# Dual-configuration identity for an in-line four-point probe

## Statement

Four point contacts 1, 2, 3, 4 stand in this order on a straight line on an infinite, thin, uniform sheet of sheet resistance $R_s$. The gaps between neighbours are $s_1$ (from 1 to 2), $s_2$ (from 2 to 3) and $s_3$ (from 3 to 4), all positive and otherwise arbitrary. Two four-terminal resistances are measured with the contacts left in place:

- $R_a=(\varphi_2-\varphi_3)/I$, with the current $I$ entering at 1 and leaving at 4;
- $R_b=(\varphi_2-\varphi_4)/I$, with the current $I$ entering at 1 and leaving at 3.

Then

$$
\boxed{\;e^{2\pi R_a/R_s}-e^{2\pi R_b/R_s}=1\;}
$$

for every choice of the gaps. The readings satisfy $R_a>0$ and $R_a>R_b$, and under these two conditions the equation has exactly one positive solution $R_s$. The sheet resistance therefore follows from two readings without knowledge of the gaps.

## Premises and conventions

1. The film has uniform, isotropic resistivity $\rho$ and thickness $t$, and obeys Ohm's law. No current leaves it except through the contacts.
2. The film is thin in the sense that the potential $\varphi$ does not vary through its depth. The current per unit width is then $\mathbf K=-\nabla\varphi/R_s$, with $R_s=\rho/t$ and $\nabla$ the gradient in the plane.
3. The sheet is infinite, the current is steady, and $\varphi$ stays bounded far from the contacts.
4. Each current contact is a point. Close to a contact that feeds in the current $I$, $\mathbf K$ differs from the radial flow $I\hat{\mathbf r}/(2\pi r)$ by a bounded amount. For a contact that draws out $I$, the sign of the radial flow is reversed.
5. The voltage contacts draw no current and do not disturb the potential.
6. The three gaps are the same in both measurements.

Both resistances carry a sign. Exchanging the two leads of one voltmeter connection reverses the sign of that reading, so the polarities given in the statement have to be kept.

## Step 1: potential of a source and a sink

Conservation of charge gives $\nabla\cdot\mathbf K=0$ away from the contacts. Since $R_s$ is uniform, $\nabla^2\varphi=0$ there.

Consider first a single source. By rotational symmetry its current crosses a circle of radius $r$ evenly, so $K_r=I/(2\pi r)$. Integrating $d\varphi/dr=-R_sK_r$ gives

$$
\varphi(r)=-\frac{IR_s}{2\pi}\ln r+\text{constant}.
$$

A sink has the opposite sign. The equations are linear, so the potentials add. With $d_+$ the distance from the source and $d_-$ the distance from the sink,

$$
\varphi=\frac{IR_s}{2\pi}\ln\frac{d_-}{d_+}+\text{constant}. \tag{1}
$$

Far away $d_-/d_+\to1$, so this potential is bounded there. Close to either contact, the field of the other contact is bounded, so premise 4 is met as well.

No other potential meets the premises, apart from a change of the constant. Let $u$ be the difference of two solutions. It is harmonic away from the two current contacts, and by premise 4 its gradient is bounded near them. Hence $u$ itself is bounded near them, and both singularities are removable. So $u$ extends to a bounded harmonic function on the whole plane, which is constant by Liouville's theorem. The constant cancels in every voltage.

## Step 2: the two resistances

Because the contacts are collinear, the distances between them are sums of gaps:

| Pair | Distance |
|---|---|
| 1–2 | $s_1$ |
| 2–3 | $s_2$ |
| 3–4 | $s_3$ |
| 1–3 | $s_1+s_2$ |
| 2–4 | $s_2+s_3$ |
| 1–4 | $s_1+s_2+s_3$ |

**Current from 1 to 4.** Equation (1), without its constant, gives at the voltage contacts

$$
\varphi_2=\frac{IR_s}{2\pi}\ln\frac{s_2+s_3}{s_1},\qquad
\varphi_3=\frac{IR_s}{2\pi}\ln\frac{s_3}{s_1+s_2}.
$$

Subtracting and dividing by $I$,

$$
R_a=\frac{R_s}{2\pi}\ln A,\qquad
A=\frac{(s_1+s_2)(s_2+s_3)}{s_1s_3}. \tag{2}
$$

**Current from 1 to 3.** The sink is now at contact 3, so

$$
\varphi_2=\frac{IR_s}{2\pi}\ln\frac{s_2}{s_1},\qquad
\varphi_4=\frac{IR_s}{2\pi}\ln\frac{s_3}{s_1+s_2+s_3}.
$$

Subtracting and dividing by $I$,

$$
R_b=\frac{R_s}{2\pi}\ln B,\qquad
B=\frac{s_2(s_1+s_2+s_3)}{s_1s_3}. \tag{3}
$$

The reading $R_b$ is positive for $B>1$, zero for $B=1$ and negative for $B<1$. All three cases are covered by what follows.

## Step 3: elimination of the gaps

Expand the two numerators:

$$
(s_1+s_2)(s_2+s_3)=s_1s_2+s_1s_3+s_2^2+s_2s_3,
$$

$$
s_2(s_1+s_2+s_3)=s_1s_2+s_2^2+s_2s_3.
$$

Their difference is $s_1s_3$, which is the common denominator of $A$ and $B$. Therefore

$$
A-B=1. \tag{4}
$$

Equations (2) and (3) give $A=e^{2\pi R_a/R_s}$ and $B=e^{2\pi R_b/R_s}$. Inserting these in (4) proves the identity.

## Step 4: the readings determine one sheet resistance

Since $B>0$, equation (4) gives $A>1$ and $A>B$. Hence $R_a>0$ and $R_a>R_b$. Define the positive difference $R_c=R_a-R_b$ and multiply the identity by $e^{-2\pi R_a/R_s}$. After rearrangement,

$$
e^{-2\pi R_a/R_s}+e^{-2\pi R_c/R_s}=1. \tag{5}
$$

Regard the left side as a function of $y=2\pi/R_s$. Both terms decrease strictly and continuously as $y$ grows. Their sum falls from 2 at $y=0$ towards 0 as $y\to\infty$, so it equals 1 at exactly one positive $y$. This proves existence and uniqueness.

The same form supplies a bracket for the root. Let $m$ be the smaller and $M$ the larger of $R_a$ and $R_c$. At $y=\ln2/M$ one term is $1/2$ and the other is at least $1/2$, so the sum is at least 1. At $y=\ln2/m$ one term is $1/2$ and the other is at most $1/2$, so the sum is at most 1. The root lies between these two points, which means

$$
\frac{2\pi m}{\ln2}\le R_s\le\frac{2\pi M}{\ln2}. \tag{6}
$$

For the numerical solution, set $v=2\pi R_a/R_s$ and $q=R_b/R_a$. Equation (5) becomes

$$
e^{-v}+e^{-(1-q)v}=1,\qquad R_s=\frac{2\pi R_a}{v}. \tag{7}
$$

Step 4 assigns one sheet resistance to each pair of readings: the plot shows $R_s/R_a$ from (7) against $R_b/R_a$, the only parameter, together with the two bounds of (6). The solution falls steadily as $R_b/R_a$ grows and stays between the bounds. All three curves meet at $R_b=0$, where $R_a=R_c$ and the bracket closes.

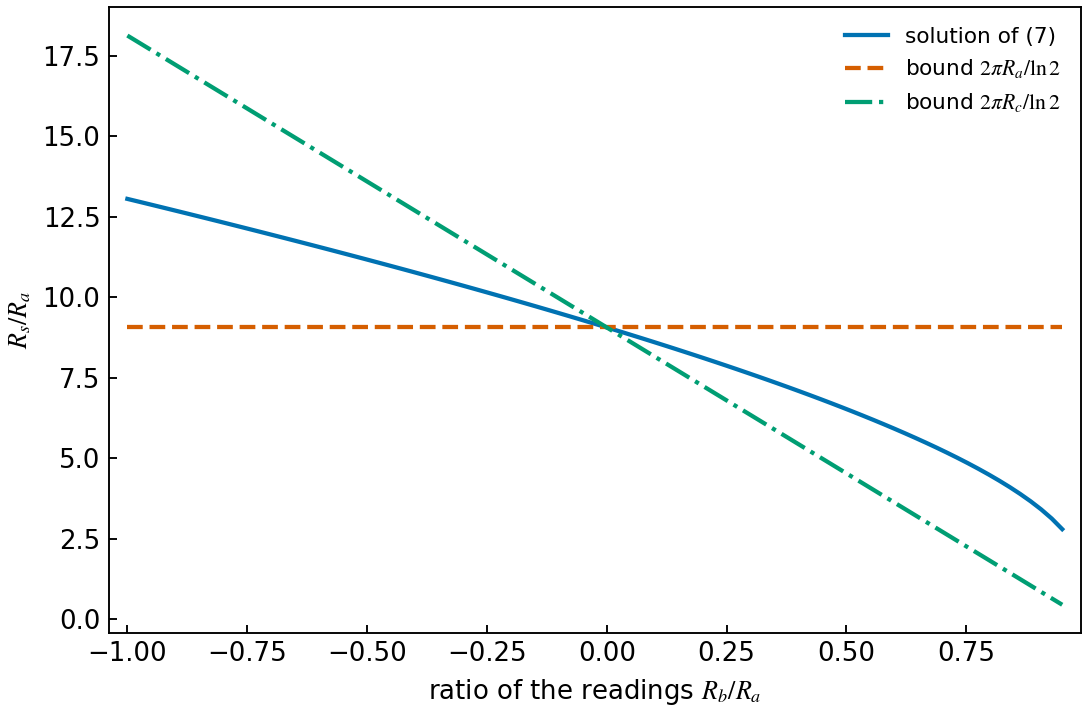

## Step 5: consequences

**Information about the gaps.** Once $R_s$ is known, $B=e^{2\pi R_b/R_s}$ is known, and $A=1+B$ adds nothing further. The readings thus fix one dimensionless combination of the gaps. Multiplying all three gaps by a common factor leaves $A$, $B$ and both readings unchanged.

**Equal gaps.** For $s_1=s_2=s_3$, equations (2) and (3) give $A=4$ and $B=3$. The first reading alone then yields

$$
R_s^{\text{eq}}=\frac{2\pi R_a}{\ln4}=\frac{\pi R_a}{\ln2}.
$$

If this formula is applied to a probe with other gaps, (2) shows that its result is

$$
\frac{R_s^{\text{eq}}}{R_s}=\frac{\ln A}{\ln4}. \tag{8}
$$

It is too small for $A<4$ and too large for $A>4$.

**Sensitivity to the readings.** Differentiating $e^{yR_a}-e^{yR_b}=1$ gives

$$
y\,(A\,dR_a-B\,dR_b)+(AR_a-BR_b)\,dy=0.
$$

Because $y=2\pi/R_s$, $dy/y=-dR_s/R_s$, and so

$$
\frac{dR_s}{R_s}=\frac{A\,dR_a-B\,dR_b}{AR_a-BR_b}. \tag{9}
$$

The denominator is positive: this is immediate for $R_b\le0$, and for $R_b>0$ it follows from $A>B$ and $R_a>R_b$. For nonzero $R_b$, a small relative change of $R_a$ is multiplied by $w_a=AR_a/(AR_a-BR_b)$, and one of $R_b$ by $-w_b$, where $w_b=BR_b/(AR_a-BR_b)$. These weights obey $w_a-w_b=1$, so a common relative error of both readings passes unchanged into $R_s$.

## Numerical illustration: aluminium film with unequal gaps

Take a model aluminium film that meets the premises, with an assumed thickness of 300 nm. The probe gaps are deliberately unequal: $s_1=$ 1.0 mm, $s_2=$ 0.8 mm and $s_3=$ 1.6 mm. They are set aside until the final check. The current is 100 mA in both configurations, and the voltages are stipulated readings of the exercise.

| Current | Voltage | Reading (mV) | Resistance (mΩ) |
|---|---|---|---|
| 1 to 4 | $\varphi_2-\varphi_3$ | 1.581 | $R_a=$ 15.81 |
| 1 to 3 | $\varphi_2-\varphi_4$ | 0.8445 | $R_b=$ 8.445 |

The difference is $R_c=$ 7.365 mΩ. Equation (6) confines $R_s$ to the interval from 66.8 mΩ to 143 mΩ. With $q=$ 0.5342, the root of (7) is $v=$ 0.9932, and hence

$$
R_s=\frac{2\pi R_a}{v}.
$$

Its value is **100 mΩ** per square. With the assumed thickness, the resistivity of the model film is $\rho=R_st=$ 3.00 × 10⁻⁸ Ω m.

The exponentials are $A=$ 2.70 and $B=$ 1.70, and their difference is 1 as required. The gaps now provide a check: inserted in (3), they give $B=$ 1.70, in agreement with the value from the readings to the figures shown.

The equal-gap formula applied to $R_a$ alone would give 71.7 mΩ. This is too small, as (8) requires for $A<4$. The weights from (9) are $w_a=$ 1.51 and $w_b=$ 0.507: a small relative error in the first reading is enlarged by the factor $w_a$, while one in the second enters with the factor $w_b$ and the opposite sign.